# Oral examination: two steps on a strained surface

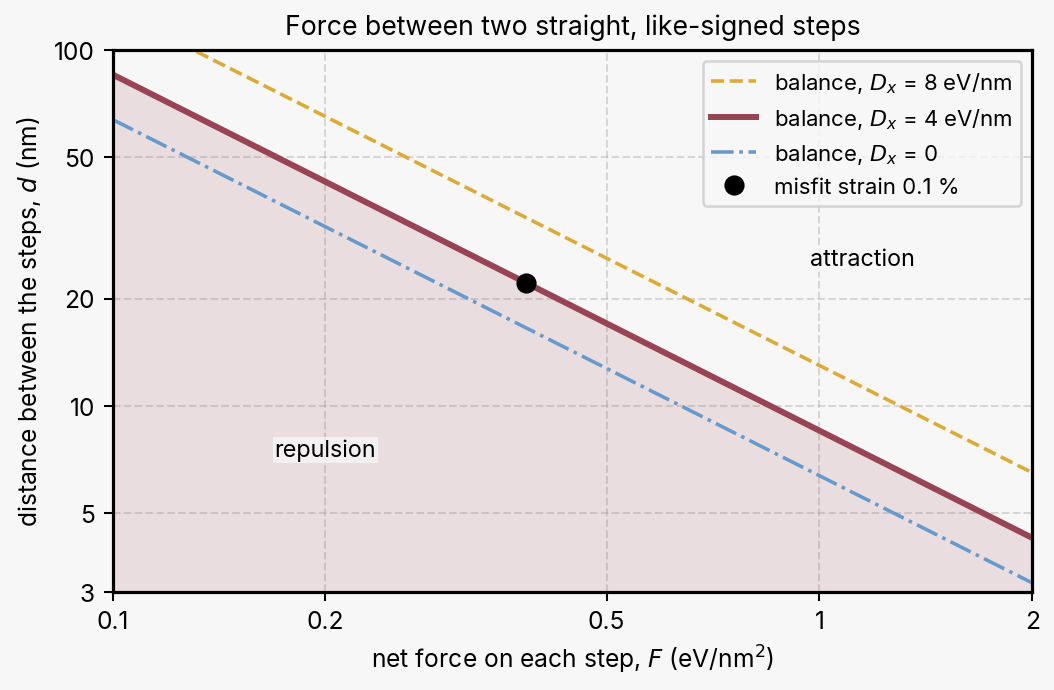

**Examiner:** These lines come from an elastic model of an isolated pair of straight steps, with rough values for silicon (111). Start at the black dot and pull the steps slightly apart. What happens?

**Student:** I move straight up from the dot, into the attraction region. The steps are drawn back together. If I push them closer, they repel. So the balance is stable.

**Examiner:** Each step carries a net force $F$, which attracts, and a force dipole, which repels. $D_x$ is the dipole's horizontal part. What does doubling $D_x$ do to the balance distance?

**Student:** It doubles it.

**Examiner:** Go up the grid line at $F = 1$ eV/nm², from the solid red line to the dashed yellow one.

**Student:** The distance grows, but only by about half. And the blue line has no $D_x$ at all, yet it still has a balance distance. Something else must repel.

**Examiner:** A vertical part, $D_z$, the same for all three lines. The attractive force varies as $F^2/d$ and the repulsive one as $2(D_x^2 + D_z^2)/d^3$, with the same prefactor. How large is $D_z$?

**Student:** Setting them equal gives $Fd = \sqrt{2}\,\sqrt{D_x^2 + D_z^2}$. On the blue line that is just $\sqrt{2}\,|D_z|$. I read $d$ where blue crosses $F = 1$ and divide by $\sqrt{2}$: about 4.5 eV/nm.

**Examiner:** Test that on a line you haven't used.

**Student:** For $D_x = 4$ eV/nm, $\sqrt{2}\,\sqrt{16 + 20.25} \approx 8.5$, so the balance at $F = 1$ should lie at 8.5 nm. The red line does pass there, a little below the 10 nm grid line.

**Examiner:** Now, $D_z$ arises because surface stress pulls on the two terraces at different heights. Its size is stress times step height, and the height is 0.3 nm.

**Student:** Then the surface stress is $4.5/0.3 = 15$ eV/nm².

**Examiner:** Yes, that is the stress assumed in the model. You have recovered it from a plot of distances.